\section*{Optimal split of the gate pitch between contact and spacers}

\subsection*{Problem}

A silicon nanosheet transistor stands in a row of identical transistors with gate pitch $P=48$ nm and gate length $L_g=15$ nm. Source and drain contacts have equal length $L_c$, and neighbouring transistors share them. A spacer of thickness $L_s$ separates each side of the gate from the adjacent contact. One pitch therefore holds one gate, two spacers and one contact length:
\begin{equation}
P=L_g+L_c+2L_s .
\label{eq:pitch}
\end{equation}

The transistor is described by a model with the following premises.

\begin{itemize}
\item The neighbours that share its contacts are switched off. The current density is uniform over each contact area $WL_c$, with an assumed contact width $W=30$ nm and an assumed contact resistivity $\rho_c=0.2\ \Omega\,\mu\mathrm{m}^2$.
\item The remaining series resistance, from the channel and the access regions, has the assumed value $R_0=2000\ \Omega$ and does not depend on $L_c$ or $L_s$.
\item The gate faces each contact over an area $WH$, with an assumed height $H=60$ nm. The field in the spacer is uniform, and the spacer has an assumed relative permittivity $\varepsilon_r=5$.
\item The remaining gate capacitance has the assumed value $C_0=0.08$ fF and does not depend on $L_c$ or $L_s$. Source and drain are held at fixed potentials, so that all parts of the gate capacitance add.
\end{itemize}

Let $R$ be the total resistance between source and drain, $C$ the total gate capacitance, and $\tau=RC$.

\begin{enumerate}
\item[(a)] Find the $L_c$ and $L_s$ that minimise $\tau$ at fixed pitch and gate length.
\item[(b)] Find the minimum of $\tau$.
\item[(c)] Find the relative rise of $\tau$ if the contact takes exactly half of the available length, and if the contact is $3$ nm shorter than the optimum while the two spacers share the freed length equally.
\item[(d)] Find the optimum in the limit in which contact resistance and gate-to-contact capacitance dominate.
\end{enumerate}

\subsection*{Result}

Let $S=P-L_g$ be the length available to the contact and the two spacers, and write
\begin{equation}
R=R_0+\frac{a}{L_c},\qquad C=C_0+\frac{b}{L_s},\qquad L_c+2L_s=S .
\label{eq:model}
\end{equation}
For $a,b,S>0$ and $R_0,C_0\ge 0$, the product $RC$ has one minimum in $0<L_c<S$. It obeys
\begin{equation}
\frac{a}{L_c(R_0L_c+a)}=\frac{b}{2L_s(C_0L_s+b)} .
\label{eq:stationary}
\end{equation}
With the dimensionless quantities
\begin{equation}
p=\frac{R_0S}{a},\qquad q=\frac{C_0S}{2b},\qquad A=\sqrt{1+p},\qquad B=\sqrt{1+q},
\label{eq:pq}
\end{equation}
the optimum and the minimum are
\begin{equation}
L_c=\frac{B}{A+B}\,S,\qquad L_s=\frac{A}{A+B}\,\frac{S}{2},\qquad
\tau_{\min}=\frac{2ab}{S^2}\,(1+AB)^2 .
\label{eq:optimum}
\end{equation}

For the stated model the answers are:

\begin{enumerate}
\item[(a)] $L_c=18.3$ nm and $L_s=7.34$ nm.
\item[(b)] $\tau_{\min}=0.2775$ ps.
\item[(c)] $\tau$ rises by $0.52$ \% for the half split and by $1.4$ \% for the shortened contact.
\item[(d)] $L_c=S/2=16.5$ nm and $L_s=S/4=8.25$ nm.
\end{enumerate}

\subsection*{Derivation}

\paragraph{The coefficients $a$ and $b$.}
A uniform current density makes the resistance of one contact $\rho_c/(WL_c)$. Source and drain contacts are in series, hence
\begin{equation}
a=\frac{2\rho_c}{W}.
\label{eq:a}
\end{equation}
A uniform field makes the capacitance across one spacer $\varepsilon_r\varepsilon_0WH/L_s$. The two spacers act in parallel between the gate and electrodes at fixed potential, hence
\begin{equation}
b=2\varepsilon_r\varepsilon_0WH .
\label{eq:b}
\end{equation}

\paragraph{The stationary condition.}
Since $R$ and $C$ are positive, $\tau$ and $\ln\tau=\ln R+\ln C$ have their minimum at the same place. The constraint gives $L_s=(S-L_c)/2$ and so $dL_s/dL_c=-1/2$. Therefore
\begin{equation}
\frac{d\ln\tau}{dL_c}
=-\frac{a/L_c^2}{R_0+a/L_c}+\frac12\,\frac{b/L_s^2}{C_0+b/L_s}
=-\frac{a}{L_c(R_0L_c+a)}+\frac{b}{2L_s(C_0L_s+b)} .
\label{eq:derivative}
\end{equation}
Setting this derivative to zero gives \eqref{eq:stationary}. The first term is the relative gain in resistance per unit of added contact length. The second is the relative cost in capacitance, and its factor $1/2$ arises because each spacer gives up half of the added length.

\paragraph{Solution of the condition.}
Let $u=L_c/S$ and $v=2L_s/S$, so that $u+v=1$. Then $R_0L_c/a=pu$ and $C_0L_s/b=qv$, and \eqref{eq:stationary} becomes
\begin{equation}
u(1+pu)=v(1+qv).
\label{eq:uv}
\end{equation}
Replacing the number 1 in each bracket by $u+v$ gives $1+pu=v+A^2u$ and $1+qv=u+B^2v$. The product $uv$ then cancels from the two sides, which leaves
\begin{equation}
A^2u^2=B^2v^2 .
\label{eq:squares}
\end{equation}
All four quantities are positive, so $Au=Bv$. With $u+v=1$ this yields $u=B/(A+B)$ and $v=A/(A+B)$, which are the lengths in \eqref{eq:optimum}.

\paragraph{Proof of the minimum.}
In the same variables $R=(a/S)(1+pu)/u$ and $C=(2b/S)(1+qv)/v$. Their product is
\begin{align}
\tau&=\frac{2ab}{S^2}\,\frac{(v+A^2u)(u+B^2v)}{uv}\nonumber\\
&=\frac{2ab}{S^2}\left[1+A^2B^2+A^2\frac{u}{v}+B^2\frac{v}{u}\right]\nonumber\\
&=\frac{2ab}{S^2}\left[(1+AB)^2+\frac{(Au-Bv)^2}{uv}\right].
\label{eq:square}
\end{align}
The last term is non-negative and vanishes at $Au=Bv$ alone. The stationary point is therefore the single global minimum, and the remaining term is $\tau_{\min}$.

\paragraph{The cost of a different split.}
Let $u_*=B/(A+B)$ be the optimal fraction. Since $v=1-u$, one has $Au-Bv=(A+B)(u-u_*)$. Equation \eqref{eq:square} then gives the relative rise for any split:
\begin{equation}
\frac{\tau}{\tau_{\min}}-1=\frac{(A+B)^2\,(u-u_*)^2}{(1+AB)^2\,u(1-u)} .
\label{eq:penalty}
\end{equation}
For the half split, $u=1/2$, this becomes
\begin{equation}
\frac{\tau}{\tau_{\min}}-1=\left(\frac{A-B}{1+AB}\right)^2 .
\label{eq:half}
\end{equation}

\subsection*{Numerical evaluation}

The available length is
\begin{equation}
S=48\ \mathrm{nm}-15\ \mathrm{nm}=33\ \mathrm{nm}.
\end{equation}
Equations \eqref{eq:a} and \eqref{eq:b} give
\begin{align}
a&=\frac{2\,(0.2\ \Omega\,\mu\mathrm{m}^2)}{0.0300\ \mu\mathrm{m}}
=13.3\ \Omega\,\mu\mathrm{m},\\
b&=2\,(5)\,(0.00885\ \mathrm{fF}/\mu\mathrm{m})\,(0.0300\ \mu\mathrm{m})\,(60\ \mathrm{nm})
=0.159\ \mathrm{fF\,nm}.
\end{align}
The two dimensionless ratios follow from \eqref{eq:pq}:
\begin{align}
p&=\frac{(2000\ \Omega)(0.0330\ \mu\mathrm{m})}{13.3\ \Omega\,\mu\mathrm{m}}=4.95,\\
q&=\frac{(0.08\ \mathrm{fF})(33\ \mathrm{nm})}{2\,(0.159\ \mathrm{fF\,nm})}=8.28.
\end{align}
Hence $A=2.44$ and $B=3.05$.

\paragraph{Parts (a) and (b).}
Insertion in \eqref{eq:optimum} gives
\begin{align}
L_c&=\frac{3.05}{2.44+3.05}\,(33\ \mathrm{nm})=18.3\ \mathrm{nm},\\
L_s&=\frac{33\ \mathrm{nm}-18.3\ \mathrm{nm}}{2}=7.34\ \mathrm{nm}.
\end{align}
Here $q>p$, so $B>A$ and the contact receives more than half of $S$. At this split $R=2728\ \Omega$ and $C=0.1017$ fF. Their product is $\tau_{\min}=0.2775$ ps, in agreement with the closed form in \eqref{eq:optimum}.

\paragraph{Part (c).}
The half split has $L_c=S/2$. The shortened contact has $L_c=15.3$ nm, and each spacer is then $1.50$ nm thicker than at the optimum. Equation \eqref{eq:model} gives the resistance and capacitance, and \eqref{eq:penalty} gives the rise.

The product $\tau$ is flat around its minimum, where the fall of $R$ with contact length offsets the rise of $C$, and it grows towards both ends of the plotted range. The curves give $R$, $C$ and $\tau$, each divided by its value at the optimum, against $L_c$ at fixed $S=33$ nm, $R_0=2000\ \Omega$ and $C_0=0.08$ fF, with $a$ and $b$ as calculated above. Vertical lines mark the optimum and the half split.

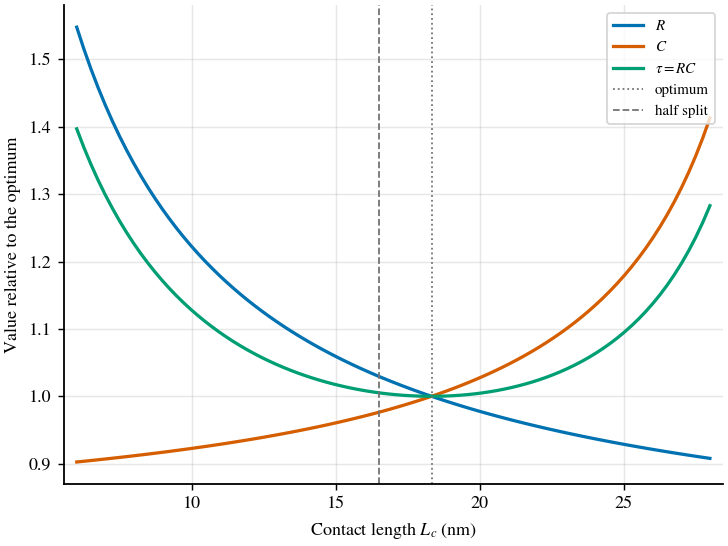

\begin{center}
\begin{tabular}{lcccccc}
Split & $L_c$ (nm) & $L_s$ (nm) & $R$ ($\Omega$) & $C$ (fF) & $\tau$ (ps) & Rise (\%)\\
\hline
Optimum & 18.3 & 7.34 & 2728 & 0.1017 & 0.2775 & 0\\
Half split & 16.5 & 8.25 & 2808 & 0.09932 & 0.2789 & 0.52\\
Shortened contact & 15.3 & 8.84 & 2870 & 0.09804 & 0.2814 & 1.4
\end{tabular}
\end{center}

\paragraph{Part (d).}
Dominant contact resistance means $R_0S\ll a$, hence $p\to0$. Dominant gate-to-contact capacitance means $C_0S\ll 2b$, hence $q\to0$. Then $A=B=1$ and
\begin{equation}
L_c=\frac S2,\qquad L_s=\frac S4,\qquad \tau_{\min}=\frac{8ab}{S^2}.
\label{eq:limit}
\end{equation}
With the values of $a$, $b$ and $S$ above, this limiting delay is $0.0156$ ps. It belongs to a model with $R_0=C_0=0$. In the stated transistor model both $p$ and $q$ exceed 1, so its optimum has to be taken from \eqref{eq:optimum}.

\subsection*{Consequences}

From $Au=Bv$ the ratio of contact length to total spacer length is
\begin{equation}
\frac{L_c}{2L_s}=\sqrt{\frac{1+C_0S/(2b)}{1+R_0S/a}} .
\label{eq:ratio}
\end{equation}
A larger fixed resistance $R_0$ shifts length from the contact to the spacers, because the contact then contributes a smaller share of $R$. A larger fixed capacitance $C_0$ shifts length to the contact. The half split is optimal exactly when $p=q$, that is, when $R_0/a=C_0/(2b)$. The limit \eqref{eq:limit} is the case $p=q=0$ of this condition.

The minimum can also be written as
\begin{equation}
\sqrt{\tau_{\min}}=\frac{\sqrt{2ab}}{S}+\sqrt{\left(R_0+\frac aS\right)\left(C_0+\frac{2b}{S}\right)} .
\label{eq:scaling}
\end{equation}
Both terms grow as $S$ shrinks. At fixed $L_g$, $R_0$, $C_0$, $a$ and $b$, a smaller gate pitch therefore raises the smallest attainable $RC$ product, even when the split is optimised anew at each pitch.